\section*{Question}

\textbf{Does the Neumann series for the exchange integral still stop at $l=2$ when the two donors differ?}

I am modelling two phosphorus donors A and B in silicon, a distance $R$ apart. Each binds an electron in one isotropic $1s$ envelope, without valley or Bloch factors. The electrons repel through $C/r_{12}$, where $C=e^2/4\pi\varepsilon_0\varepsilon$ and the dielectric constant $\varepsilon$ is uniform. I need the exchange integral
\begin{equation}\label{K}
K=C\iint\frac{\rho(\mathbf r_1)\rho(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2,\qquad \rho=\psi_A\psi_B .
\end{equation}
I use the prolate spheroidal coordinates $\xi=(r_A+r_B)/R$, $\eta=(r_A-r_B)/R$ and the azimuth $\phi$, together with Neumann's expansion
\begin{equation}\label{neumann}
\begin{split}
\frac1{r_{12}}=\frac2R\sum_{l=0}^\infty\sum_{m=0}^l&(2-\delta_{m0})(-1)^m(2l+1)\left[\frac{(l-m)!}{(l+m)!}\right]^2\\
&\times P_l^m(\xi_<)Q_l^m(\xi_>)P_l^m(\eta_1)P_l^m(\eta_2)\cos m(\phi_1-\phi_2).
\end{split}
\end{equation}
Here $\xi_<$ and $\xi_>$ are the smaller and the larger of $\xi_1,\xi_2$. The associated functions are the $m$th derivatives of $P_l$ and $Q_l$, multiplied by $(\xi^2-1)^{m/2}$ or by $(1-\eta^2)^{m/2}$.

For two equal envelopes the terms $l=0$ and $l=2$ survive and give Sugiura's formula. I want to let the donors have different radii. Which step of the derivation breaks, what is the first correction, and how large is it when the donors are several radii apart?

\section*{Answer}

The series no longer stops. Equal radii enter at one step, the integration over $\eta$, and with unequal radii every $l$ contributes. If Sugiura's formula is evaluated at the mean of the two decay constants, the first correction is quadratic in their difference, comes from $l=0,1,2,3$, and has a closed form. Everything below refers to $K$ as you define it, the electron-repulsion matrix element; the one-electron terms of a singlet--triplet splitting are not part of it.

\subsection*{The kernel}

Take the normalised envelopes
\begin{equation}
\psi_A=\sqrt{\alpha^3/\pi}\;e^{-\alpha r_A},\qquad \psi_B=\sqrt{\beta^3/\pi}\;e^{-\beta r_B},
\end{equation}
and define the mean decay constant $\zeta$, the mismatch $\delta$ and two dimensionless distances by
\begin{equation}
\alpha=\zeta(1+\delta),\qquad \beta=\zeta(1-\delta),\qquad p=\zeta R,\qquad q=\delta\,p .
\end{equation}
Since $r_A=R(\xi+\eta)/2$ and $r_B=R(\xi-\eta)/2$, the overlap density and the volume element are
\begin{equation}\label{rho}
\rho=\frac{\zeta^3}{\pi}(1-\delta^2)^{3/2}e^{-p\xi-q\eta},\qquad
d^3r=\frac{R^3}{8}(\xi^2-\eta^2)\,d\xi\,d\eta\,d\phi ,
\end{equation}
with $\xi\ge1$ and $-1\le\eta\le1$. The density is independent of $\phi$ for any $\delta$, so the terms with $m>0$ in \eqref{neumann} integrate to zero.

What remains is the azimuthal average $G$ of $1/r_{12}$. Averaging Poisson's equation for a point charge over $\phi$ gives, with Dirac functions $\delta_{\rm D}$,
\begin{equation}
\frac R2\left[\partial_{\xi_1}(\xi_1^2-1)\partial_{\xi_1}+\partial_{\eta_1}(1-\eta_1^2)\partial_{\eta_1}\right]G=-2\,\delta_{\rm D}(\xi_1-\xi_2)\,\delta_{\rm D}(\eta_1-\eta_2).
\end{equation}
Insert the completeness relation $\delta_{\rm D}(\eta_1-\eta_2)=\sum_l(l+\frac12)P_l(\eta_1)P_l(\eta_2)$. Each coefficient of $G$ then obeys Legendre's equation in $\xi_1$ away from $\xi_2$. Regularity at $\xi=1$ and decay at infinity select $P_l(\xi_<)Q_l(\xi_>)$, and the jump of the derivative is fixed by the Wronskian
\begin{equation}\label{wr}
(\xi^2-1)(P_lQ_l'-P_l'Q_l)=-1 .
\end{equation}
The result is
\begin{equation}\label{G}
G=\frac2R\sum_l(2l+1)P_l(\xi_<)Q_l(\xi_>)P_l(\eta_1)P_l(\eta_2),
\end{equation}
which is the $m=0$ part of \eqref{neumann}. The orbitals played no part in obtaining it, so it holds for unequal donors too.

\subsection*{Where equal radii enter}

Substitute \eqref{rho} and \eqref{G} into \eqref{K}. The two $\eta$ integrals factorise, and each produces the projection
\begin{equation}\label{g}
g_l(\xi)=\frac12\int_{-1}^1(\xi^2-\eta^2)\,e^{-q\eta}P_l(\eta)\,d\eta .
\end{equation}
Each electron also supplies a factor $\frac12p^3(1-\delta^2)^{3/2}$, and the kernel supplies $2/R$. Hence
\begin{equation}\label{series}
K=C\zeta\,(1-\delta^2)^3\,\frac{p^5}{2}\sum_{l=0}^\infty(2l+1)\langle g_l,g_l\rangle_l ,
\end{equation}
where the radial bracket is
\begin{equation}
\langle f,h\rangle_l=\int_1^\infty\!\!\int_1^\infty P_l(\xi_<)Q_l(\xi_>)f(\xi_1)h(\xi_2)\,e^{-p(\xi_1+\xi_2)}\,d\xi_1\,d\xi_2 .
\end{equation}

Equal radii mean $q=0$. The function multiplying $P_l$ in \eqref{g} is then $\xi^2-\eta^2$, an even polynomial of degree two in $\eta$. It is a combination of $P_0$ and $P_2$, and orthogonality removes every other $l$. This is the step that terminates the series: the density is constant on each spheroid, and all dependence on $\eta$ comes from the volume element.

For $q\ne0$, Rodrigues' formula and $l$ integrations by parts give the coefficient of $\xi^2$ in $g_l$ as
\begin{equation}
\frac12\int_{-1}^1e^{-q\eta}P_l\,d\eta=\frac{(-q)^l}{2^{l+1}\,l!}\int_{-1}^1(1-\eta^2)^le^{-q\eta}\,d\eta .
\end{equation}
The integrand on the right is positive, so no $g_l$ vanishes.

Nor can the new terms cancel one another. By \eqref{wr}, the ratio $Q_l/P_l$ at $\xi$ is the integral of $1/[(z^2-1)P_l(z)^2]$ from $\xi$ to infinity. Inserting this and changing the order of integration gives
\begin{equation}\label{single}
\langle f,h\rangle_l=\int_1^\infty\frac{F(z)H(z)}{(z^2-1)P_l(z)^2}\,dz,\qquad
F(z)=\int_1^zP_l\,f\,e^{-p\xi}\,d\xi ,
\end{equation}
with $H$ formed from $h$ in the same way. For $f=h$ the integrand is non-negative. Every term of \eqref{series} is therefore positive when $q\neq0$, and any truncation of that series is a lower bound on $K$.

\subsection*{Expansion in the mismatch}

Reversing $\eta$ in \eqref{g} shows that $q\to-q$ multiplies $g_l$ by $(-1)^l$. Since $g_l$ appears twice in each term, $K$ is even in $\delta$ at fixed $\zeta$, and there is no linear correction.

The term $q^k$ of the exponential brings the powers $\eta^k$ and $\eta^{k+2}$, while $P_l$ is orthogonal to all powers below $\eta^l$. For $l\ge2$ it follows that $g_l=O(q^{l-2})$, so the terms with $l\ge4$ first enter $K$ at order $q^4$. With the abbreviations
\begin{equation}
u=\xi^2-\tfrac13,\qquad v=\xi^2-\tfrac35,\qquad w=\xi^2-\tfrac67,
\end{equation}
the four projections needed are
\begin{equation}
\begin{aligned}
g_0&=u+\tfrac16q^2v+O(q^4),& g_1&=-\tfrac13q\,v+O(q^3),\\
g_2&=-\tfrac2{15}+\tfrac1{15}q^2w+O(q^4),& g_3&=\tfrac2{35}q+O(q^3).
\end{aligned}
\end{equation}
Collecting powers of $q$ in \eqref{series} gives
\begin{equation}\label{exp}
K=C\zeta\,(1-\delta^2)^3\left[I_0(p)+q^2I_2(p)+O(q^4)\right],
\end{equation}
where
\begin{align}
I_0&=\frac{p^5}{2}\left[\langle u,u\rangle_0+\tfrac4{45}\langle1,1\rangle_2\right],\label{I0def}\\
I_2&=\frac{p^5}{2}\left[\tfrac13\langle u,v\rangle_0+\tfrac13\langle v,v\rangle_1-\tfrac4{45}\langle1,w\rangle_2+\tfrac4{175}\langle1,1\rangle_3\right].\label{I2def}
\end{align}
The terms $l=0$ and $l=2$ of $I_2$ are cross terms between the old projections and their second-order changes. The terms $l=1$ and $l=3$ are squares of first-order changes. All four are of the same order in $q$.

\subsection*{The radial integrals}

Write $Q_l=P_lQ_0-V_l$, with $Q_0=\frac12\ln[(\xi+1)/(\xi-1)]$ and the polynomials $V_1=1$, $V_2=\frac32\xi$, $V_3=\frac52\xi^2-\frac23$. This reduces every bracket to one with $l=0$:
\begin{equation}\label{reduce}
\langle f,h\rangle_l=\langle P_lf,P_lh\rangle_0-\int_1^\infty V_l\,(fH+hF)\,e^{-p\xi}\,d\xi .
\end{equation}
The last integrand consists of polynomials times exponentials, so that integral is elementary.

For the bracket with $l=0$, put $x=1/p$ and define, for any polynomial $f$,
\begin{equation}
T_f(\xi)=\int_\xi^\infty f(s)\,e^{-ps}\,ds=e^{-p\xi}\,t_f(\xi),\qquad t_f=\sum_{k\ge0}x^{k+1}f^{(k)} .
\end{equation}
Let $T_f^\pm=T_f(\pm1)$, so that $F(z)=T_f^+-T_f(z)$ in \eqref{single}. Divide the polynomials in the product $FH$ by $z^2-1$ and split the remainders into partial fractions. The terms with denominator $z-1$, together with the constant term over $z+1$, give
\begin{equation}
\int_0^\infty\left[\frac{(1-e^{-py})^2}{y}-\frac1{y+2}\right]dy=\gamma+\ln p\equiv L ,
\end{equation}
where $y=z-1$ and $\gamma$ is Euler's constant. The other terms over $z+1$ give exponential integrals, $E_1(s)=\int_s^\infty e^{-t}dt/t$. Altogether
\begin{equation}\label{rule}
\begin{split}
\langle f,h\rangle_0={}&\tfrac12\left[T_f^+T_h^+L+(T_f^+T_h^-+T_f^-T_h^+)E_1(2p)-T_f^-T_h^-E_1(4p)\right]\\
&+\mathcal E[f,h].
\end{split}
\end{equation}
If $\lfloor\cdot\rfloor$ denotes the polynomial quotient on division by $z^2-1$, the elementary part is
\begin{equation}
\mathcal E[f,h]=\int_1^\infty\left\{\lfloor t_ft_h\rfloor e^{-2pz}-\left(T_f^+\lfloor t_h\rfloor+T_h^+\lfloor t_f\rfloor\right)e^{-pz}\right\}dz .
\end{equation}
For $f=h=P_l$, call the first line of \eqref{rule} $\Lambda_l$ and write $k_l^\pm$ for $T_{P_l}^\pm$:
\begin{equation}
\begin{aligned}
\Lambda_l&=\tfrac12\left[(k_l^+)^2L+2k_l^+k_l^-E_1(2p)-(k_l^-)^2E_1(4p)\right],\\
k_2^\pm&=e^{\mp p}(x\pm3x^2+3x^3),\\
k_3^\pm&=e^{\mp p}(\pm x+6x^2\pm15x^3+15x^4).
\end{aligned}
\end{equation}

\textbf{Zeroth order.} Because $u=\frac23P_2$, the first terms of \eqref{reduce} in the square bracket of \eqref{I0def} add up to $\frac8{15}\langle P_2,P_2\rangle_0$. Its elementary part, and the total $U_0$ of the $V_l$ integrals to be subtracted, are
\begin{equation}
\begin{aligned}
\mathcal E[P_2,P_2]&=e^{-2p}\left(-\tfrac32x^3-\tfrac{27}8x^4+\tfrac{45}{16}x^5\right),\\
U_0&=e^{-2p}\left(\tfrac2{15}x^2+\tfrac25x^3+\tfrac12x^4+\tfrac14x^5\right).
\end{aligned}
\end{equation}
This gives Sugiura's integral, $K_0=C\zeta I_0$, with
\begin{equation}\label{I0}
I_0=\frac{4p^5}{15}\Lambda_2+e^{-2p}\left(\frac58-\frac{23}{20}p-\frac35p^2-\frac1{15}p^3\right).
\end{equation}

\textbf{Second order.} Because $P_1v=\frac25P_3$, the two odd terms of \eqref{I2def} contribute $\frac8{105}\langle P_3,P_3\rangle_0$. The two even terms contribute $\frac8{105}\langle P_2,n\rangle_0$, where
\begin{equation}
\tfrac8{105}\,n=\tfrac29v-\tfrac4{45}P_2w,\qquad n=-\tfrac74\xi^4+5\xi^2-\tfrac94 .
\end{equation}
Summing the derivatives of $n$ at $\xi=\pm1$ gives $T_n^\pm=(1-14x^2)k_2^\pm$, so the non-elementary part of $\langle P_2,n\rangle_0$ is $(1-14x^2)\Lambda_2$. The elementary parts and the total $U_2$ of the $V_l$ integrals are
\begin{equation}
\begin{aligned}
\mathcal E[P_3,P_3]+\mathcal E[P_2,n]&=e^{-2p}\left(-\tfrac72x^3-\tfrac{153}8x^4-\tfrac{253}{16}x^5-51x^6+24x^7\right),\\
U_2&=\frac{e^{-2p}}{105}\left(8x^2+56x^3+186x^4+349x^5+384x^6+192x^7\right).
\end{aligned}
\end{equation}
Multiply the first line by $\frac8{105}$ and subtract the second. The $x^7$ terms cancel, leaving
\begin{equation}\label{I2}
\begin{split}
I_2={}&\frac{4p^5}{105}\left[\Lambda_3+\left(1-\frac{14}{p^2}\right)\Lambda_2\right]\\
&-\frac{e^{-2p}}{420}\left(16p^3+168p^2+678p+951+\frac{1584}{p}\right).
\end{split}
\end{equation}
Finally, expanding the normalisation factor in \eqref{exp} gives the first correction to Sugiura's formula:
\begin{equation}\label{result}
\boxed{\;K=K_0\left[1+c(p)\,\delta^2+O(\delta^4)\right],\qquad c(p)=p^2\,\frac{I_2(p)}{I_0(p)}-3\;}
\end{equation}
Its premises are isotropic $1s$ envelopes, a uniform dielectric, $|\delta|\ll1$ and $|q|\ll1$.

\subsection*{Two limits}

As $R\to0$, the density becomes a one-centre $1s$ cloud with decay constant $2\zeta$ and total weight $(1-\delta^2)^{3/2}$. Its Coulomb integral is $\frac58C\zeta(1-\delta^2)^3$. In agreement with this, \eqref{I0} and \eqref{I2} give $I_0\to\frac58$ and $I_2\to\frac14$, so that $c\to-3$. At short distance a mismatch lowers $K$.

As $p\to\infty$, both $\Lambda_2$ and $\Lambda_3$ behave as $Le^{-2p}/2p^2$. Keeping the highest power of $p$ gives
\begin{equation}\label{large}
I_0\simeq\frac{p^3e^{-2p}}{15}(2L-1),\qquad I_2\simeq\frac{4p^3e^{-2p}}{105}(L-1),\qquad \frac{I_2}{I_0}\simeq\frac47\,\frac{L-1}{2L-1}.
\end{equation}
The ratio tends to $\frac27$, and this value can be checked without the closed forms. The factor $e^{-p\xi}$ confines the density to $\xi-1$ of order $1/p$, where $P_lQ_l$ has the same leading term $\frac12\ln p$ for each $l$. The coefficient of the logarithm in \eqref{series} then follows from Parseval's theorem:
\begin{equation}
\sum_l(2l+1)g_l(1)^2=\frac12\int_{-1}^1(1-\eta^2)^2e^{-2q\eta}\,d\eta=\frac8{15}\left(1+\frac27q^2+\dots\right).
\end{equation}
At long distance a mismatch therefore raises $K$, by a relative amount proportional to $q^2=(\alpha-\beta)^2R^2/4$. The expansion parameter there is $q$, which grows with the separation at fixed $\delta$. Between the two limits, $c$ changes sign at $p=3.02$.

\subsection*{Size for the donor pair}

For silicon I take the compiled static dielectric constant $\varepsilon=11.7$ (Ioffe Institute). I assume a radius $1/\zeta=2$ nm and a mismatch $\delta=0.05$ as parameters of the model, so the figures below belong to this model of a donor pair. The two radii are then $1/\alpha=1.90$ nm and $1/\beta=2.11$ nm, and the energy scale is $C\zeta=61.5$ meV. Equations \eqref{I0}, \eqref{I2} and \eqref{result} give:

\begin{center}
\begin{tabular}{cccccc}
$R$ (nm) & $p$ & $K_0$ ($\mu$eV) & $I_2/I_0$ & $c$ & $c\,\delta^2$ (\%)\\
\hline
5 & 2.50 & 6560 & 0.337 & −0.895 & −0.224\\
10 & 5 & 229 & 0.307 & 4.67 & 1.17\\
15 & 7.50 & 4.59 & 0.292 & 13.4 & 3.36\\
20 & 10 & 0.0701 & 0.284 & 25.4 & 6.35
\end{tabular}
\end{center}

The correction passes through zero at $R=6.05$ nm. The remaining figures are for the last row, $R=20$ nm, where $q=0.50$ is largest.

\textbf{The separate terms.} The contributions of $l=0,1,2,3$ to $I_2$, evaluated from \eqref{single}, are 78.1\%, 23.3\%, −3.27\% and 1.87\% of the total. Using the unequal radii in the density but keeping the old selection $l=0,2$ would thus lose 25.2\% of $I_2$.

\textbf{Higher orders.} Summing \eqref{series} through $l=4$ by quadrature of \eqref{single}, without expanding in $q$ or $\delta$, gives $K/K_0-1=6.51$\%. The second-order value is 6.35\%, and the two differ by less than a twentieth of the correction.

\textbf{Weight and shape.} The overlap $S=\int\rho\,d^3r$ involves $g_0$ alone:
\begin{equation}
S=(1-\delta^2)^{3/2}e^{-p}\left[1+p+\frac{p^2}3+\frac{q^2}6\left(1+p+\frac{p^2}5\right)+O(q^4)\right].
\end{equation}
The quotient $K/S^2$ is the Coulomb integral of the same cloud scaled to unit weight. Its relative change at second order is $\sigma q^2$, with
\begin{equation}
\sigma=\frac{I_2}{I_0}-\frac{1+p+p^2/5}{3+3p+p^2}.
\end{equation}
Of the 6.35\%, the change of shape accounts for 1.28 percentage points. The larger part, 5.08 points, is the increase of $S^2$.

Splitting the correction into weight and shape also shows where its change of sign comes from. The figure plots $c\,\delta^2$ and its two parts against $R$ at fixed $1/\zeta=2$ nm and $\delta=0.05$. The shape term $\sigma q^2$ stays positive, while the change of $S^2$ starts at $-3\delta^2$ and rises with distance, so the total is negative below $R=6.05$ nm and positive beyond.

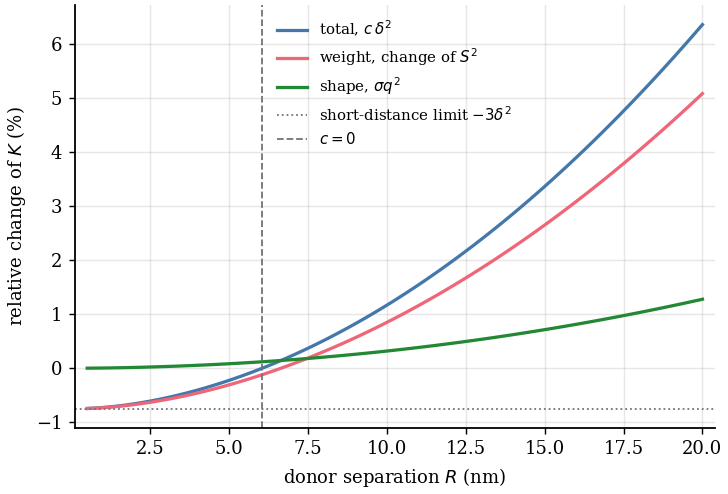

\textbf{The choice of reference.} In \eqref{result}, $K_0$ is evaluated at $\zeta=(\alpha+\beta)/2$. Evaluating it at $\alpha$ multiplies $K_0$ by 0.445, and evaluating it at $\beta$ multiplies it by 2.23; both departures are larger than the correction. The mean of the two radii corresponds to the decay constant $\zeta(1-\delta^2)$, which multiplies $K_0$ by $1+\kappa\delta^2$ to this order, where
\begin{equation}
\kappa=-\frac{\partial\ln K_0}{\partial\ln\zeta}=-1-p\,\frac{I_0'(p)}{I_0(p)} .
\end{equation}
Here $\kappa=16.1$, so with the mean radius as reference the coefficient of $\delta^2$ is $c-\kappa=9.30$ in place of $c=25.4$.

With the mean decay constant as reference, the second-order correction at $R=20$ nm stays below 1\% for $|\delta|<0.020$. At the assumed $\delta=0.05$ it raises the exchange integral from 0.0701 to 0.0745 $\mu$eV.